MARGIN COMMENTS ON THE MIXED GGA / GGA+U HULL

The lines under comment:

(A) ΔE_M = [ΔH_calc(MₓO_y) − ΔH_exp(MₓO_y)] / x
(B) E_mix = E(GGA+U) − Σ_M n_M ΔE_M
(C) ΔE_M enters a reaction through the M atoms that pass between the GGA set and the GGA+U set.

Here M is a metal that carries a U term in its oxides, and n_M counts its atoms in one formula unit of the phase to be placed on the hull. Energies are per formula unit. Phases of the GGA set keep their GGA energies.

1. Beside ΔH_calc in (A): which energies go in?

Three kinds of energy meet in this one difference:

ΔH_calc = E(MₓO_y; GGA+U) − x E(M; GGA) − (y/2) E(O₂; corrected).

The metal is taken in GGA because it belongs to the GGA set. Formation enthalpies are identified with differences of static total energies, so any thermal part of ΔH_exp is absorbed into ΔE_M.

Here the oxygen energy is fixed first, from oxides without a U metal. One binary oxide supplies one equation, and that equation determines the sum x ΔE_M + (y/2) E(O₂), not its two terms.

2. Beside the minus sign in (B): where is the Hess cycle?

On the GGA scale the oxide should lie at x E(M; GGA) + (y/2) E(O₂; corrected) + ΔH_exp. That is the route from the elements to the oxide through the measured enthalpy. The calculated route ends at E(MₓO_y; GGA+U). The difference, calculated end minus desired end, is x ΔE_M by (A). Subtracting it puts the oxide where the measured enthalpy requires.

A positive ΔE_M thus means that the calculated formation enthalpy is not negative enough, and (B) lowers the oxide.

For the binary oxide used in the fit, called the anchor below, (B) is an identity. For a ternary or quaternary phase it needs a premise: the mismatch per M atom is the same there as in the anchor. This premise can be asked for only if both energies come from the same recipe, meaning the same U, projectors and pseudopotential.

3. Beside (C): why does the shift cancel at all?

Write a balanced reaction with coefficients ν_i, positive for products and negative for reactants. Inserting (B) gives

ΔE_mix(reaction) = ΔE_raw(reaction) − Σ_M τ_M ΔE_M,
τ_M = Σ ν_i n_M(i), summed over the GGA+U phases.

Atom balance makes the same sum over all phases zero. Hence τ_M is the net number of M atoms that enter the GGA+U set, and the GGA set loses as many. If no net M crosses, τ_M = 0 and the shift drops out. This uses one common ΔE_M for all GGA+U phases; comment 11 removes that condition.

Two reactions of LiFePO₄ show both cases. The phosphides FeP and Fe₂P are in GGA; LiFePO₄ and FeO are in GGA+U.

(R1) LiFePO₄ → FeO + ⅓ Li₃PO₄ + ⅓ P₂O₅, τ_Fe = 0
(R2) LiFePO₄ → ⅓ Li₃PO₄ + ⅓ FeP + ⅓ Fe₂P + 4/3 O₂, τ_Fe = −1

In R2 the iron leaves the GGA+U set, so ΔE_mix = ΔE_raw + ΔE_Fe.

4. The model used for numbers

The stoichiometries are those of Li-Fe-P-O. The energies are assumed parameters of a model, so the results below are the model's. Formation energies are counted from Li, Fe and P in GGA and from corrected O₂. These references cancel in balanced reactions.

Assumed formation energies per formula unit:
Li₃PO₄: −21.5 eV
FeP: −1.2 eV
Fe₂P: −1.8 eV

For the anchor FeO, the enthalpy that plays the part of ΔH_exp is assumed to be −2.8 eV. Its calculated value at U = 0 is assumed to be −2.9 eV, and that of LiFePO₄ at U = 0 is assumed to be −16.8 eV.

As U is switched on, both calculated energies rise with the same slope per iron atom,

g(U) = a − bU,

with assumed a = 0.5 and b = 0.02 per eV. Comment 8 derives why there is a slope and what signs it can have. The equal slopes express the premise of comment 2: FeO and LiFePO₄ both contain Fe²⁺, and their mismatch per iron is taken to be the same.

An older fit of ΔE_Fe was made at U₁ = 4 eV. The new calculation of LiFePO₄ uses U₂ = 5 eV. Projectors and pseudopotential are unchanged. The question is whether LiFePO₄ survives at an oxygen chemical potential μ_O = −3.1 eV, counted from half the corrected O₂ energy. The candidate phases are LiFePO₄, Li₃PO₄, FeP and Fe₂P, at Li:Fe:P = 1:1:1.

5. WRONG ATTEMPT (the answer reached here is false)

W1. The old fit gives ΔE_Fe = 1.74 eV.

W2. The new GGA+U calculation puts LiFePO₄ at −14.6 eV.

W3. "ΔE_Fe is a property of iron, so the tabulated value applies." Line (B) then gives E_mix(LiFePO₄) = −16.3 eV.

W4. The products of R2 other than oxygen sum to −8.17 eV, so R2 costs 8.12 eV.

W5. R2 releases 8/3 oxygen atoms. Its energy at fixed μ_O is therefore the cost in W4 plus (8/3)μ_O, which is −0.143 eV. The value is negative.

W6. False conclusion: LiFePO₄ lies above the hull by 0.143 eV per formula unit and decomposes into Li₃PO₄, FeP and Fe₂P.

6. The symptom

Send the anchor through the same steps. At U₂ the calculated formation enthalpy of FeO is −0.650 eV. Subtracting the old shift gives −2.39 eV, whereas the value put into the fit was −2.8 eV.

By comment 2, (B) must return the anchor's own enthalpy identically. A miss of 0.410 eV therefore cannot be blamed on the transfer from FeO to LiFePO₄, because no transfer has taken place. The shift and the energy belong to different recipes.

Reaction R1 would not have revealed this. Both FeO and LiFePO₄ carry the same wrong shift, once each, and it cancels. A check made of reactions with τ_Fe = 0 is blind to every error in a common ΔE_Fe.

7. The faulty line

It is W3. ΔE_Fe is not a property of iron. By (A) it contains E(FeO; GGA+U), and that energy depends on U. Lines W1 and W2 are correct, each for its own U. Lines W4 to W6 are correct arithmetic on a wrong input.

8. Beside "depends on U": with what sign?

Take the rotationally invariant form in which U stands for the effective difference U − J:

E = E_GGA + (U/2) Σ Tr(n − n²),

summed over U sites and spins, with n the occupation matrix of the localised orbitals. The energy is minimised over the electronic state. Where the minimum is smooth in U, the change of the state contributes nothing to first order, so

dE/dU = ½ Σ Tr(n − n²).

With eigenvalues of n between 0 and 1, this is not negative.

The step that is easy to distrust is the missing derivative of n. One orbital settles it. Let the GGA part be k(n − n₀)²/2 with k > U. Then E = k(n − n₀)²/2 + U(n − n²)/2 is lowest at n* = (kn₀ − U/2)/(k − U), where the parameters are taken such that n* lies between 0 and 1. Inserting n* and differentiating the result with respect to U gives (n* − n*²)/2, although n* itself moves with U unless n₀ = 1/2.

There is also a statement about curvature. For each fixed state the energy is a straight line in U. The minimum over a family of straight lines is concave, so the slope cannot increase with U. The model slope a − bU, with b positive and with a − bU positive up to U₂, respects both conditions.

The metal in (A) is in GGA and does not respond to U. Therefore, at fixed projectors and pseudopotential,

ΔE_M(U₂) − ΔE_M(U₁) = ∫ g dU from U₁ to U₂,

where g is the slope of the anchor's energy per M atom. For U₂ > U₁ this is not negative. An old shift from a smaller U is thus too small or at best equal, and it leaves the oxide phase too high.

9. MENDED DERIVATION

M1. Refit (A) at U₂, with the same projectors and pseudopotential as the LiFePO₄ calculation:

ΔE_Fe(U₂) = h₀ + aU₂ − bU₂²/2 − ΔH_exp = 2.15 eV,

where h₀ is the calculated formation enthalpy of FeO at U = 0.

M2. The anchor now returns −2.80 eV, as it must.

M3. Line (B) gives E_mix(LiFePO₄) = −16.7 eV.

M4. R2 costs 8.53 eV.

M5. At the stated μ_O its energy is 0.267 eV. The value is positive, so LiFePO₄ is stable against Li₃PO₄, FeP and Fe₂P.

The other consistent repair is to recompute LiFePO₄ at U₁ and keep the old shift. In this model it gives −16.7 eV for LiFePO₄, the same as M3, because the slopes of FeO and LiFePO₄ are equal. If the slopes differed, the two repairs would differ by the integral of (g of LiFePO₄ minus g of FeO) from U₁ to U₂. Refitting subtracts the anchor's U dependence; the difference between target and anchor remains.

10. The size of the error

The energy of LiFePO₄ in the wrong attempt is too high by

δ = ΔE_Fe(U₂) − ΔE_Fe(U₁) = a(U₂ − U₁) − b(U₂² − U₁²)/2 = 0.410 eV

per formula unit. Since τ_Fe = −1, the cost of R2 is too low by the same amount.

The oxygen potential at which R2 is in balance follows from setting cost + (8/3)μ_O to zero:

μ_O* = −(3/8) × cost.

Wrong: μ_O* = −3.05 eV
Mended: μ_O* = −3.20 eV
Difference: (3/8)δ = 0.154 eV

LiFePO₄ is stable above μ_O*. Between the two values the wrong hull shows phosphides and the mended hull shows LiFePO₄. The μ_O of the question lies in that window, which is why the verdict flipped and not just a number.

The two curves of μ_O* meet at U₁ = 4 eV and separate as the U of the LiFePO₄ calculation moves away from it. One keeps the old shift fitted at U₁, the other refits the shift at each U, and the assumed energies and the slope parameters a and b are held fixed. The refitted balance potential stays constant, while the one with the old shift rises and passes the μ_O of the question, −3.1 eV, before U reaches U₂ = 5 eV.

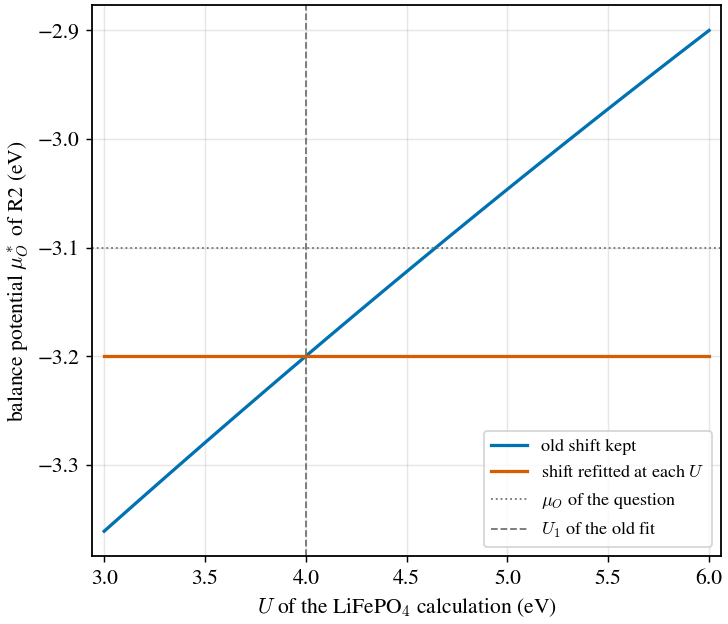

For a general reaction, with δ_M now meaning the correct ΔE_M minus the one that was used, the error is τ_M δ_M. It is found from the atom count and one anchor calculation, before any hull is built.

11. Beside "one ΔE_M per metal": and the oxidation state?

The second form of the same slip is to keep the recipe but forget that the anchor has an oxidation state. Add a second anchor at U₂, Fe₂O₃ with Fe³⁺. Its calculated formation enthalpy is assumed to be −4.7 eV and its reference enthalpy −8.5 eV. With two iron atoms, (A) gives 1.90 eV per iron, against 2.15 eV from FeO.

If the Fe₂O₃ value were used for LiFePO₄, whose iron is Fe²⁺, the energy would be too high by 0.250 eV, judged by the FeO anchor.

A single shift s fitted to both anchors by minimising the sum of squared errors per iron is their mean, 2.02 eV. It leaves FeO too high by 0.125 eV per iron and Fe₂O₃ too low by as much. The fit spreads the discrepancy without removing it.

The cancellation in (C) changes as well. In

LiFePO₄ → Li + FePO₄

the iron stays in the GGA+U set, so a common shift cancels. If the shift is instead assigned by oxidation state, the reaction energy becomes

ΔE_raw − ΔE(Fe³⁺) + ΔE(Fe²⁺),

which in the model exceeds the common-shift result by 0.250 eV. Line (C) therefore belongs to the common-shift scheme. With shifts by oxidation state, a change of state inside the GGA+U set counts too.

12. Beside "same pseudopotential": what does a refit absorb?

Suppose a new pseudopotential adds a constant c per M atom to every GGA+U energy, while the GGA set keeps the old one. Then (A) raises ΔE_M by c, and in (B) the term n_M c appears once with each sign. E_mix is unchanged. With the old shift kept, every GGA+U phase would be displaced by n_M c, and a reaction would be wrong by τ_M c.

If both sets receive the same constant, the metal in (A) moves with the oxide and ΔE_M stays as it was. All phases then shift by n_M c, and atom balance removes this from every reaction.

A change of projectors alters the matrix n in comment 8, and with it the energy at a given U. It calls for the same remedy: compute the anchor again, refit, and confirm that (B) returns the anchor's enthalpy.

13. A short exercise for the margin

Reaction: 2 LiFePO₄ → ⅔ Li₃PO₄ + ⅔ FeP + ⅔ Fe₂P + 8/3 O₂. The old shift is again used with the new energies. What is the error in the reaction energy, and what is the error in μ_O*?

Answer: two iron atoms leave the GGA+U set, so τ_Fe = −2 and the reaction energy is off by −2δ = −0.820 eV. The number of released oxygen atoms has doubled too, so μ_O* is off by (3/8)δ = 0.154 eV, as before. A balance potential does not depend on how many formula units the reaction is written for.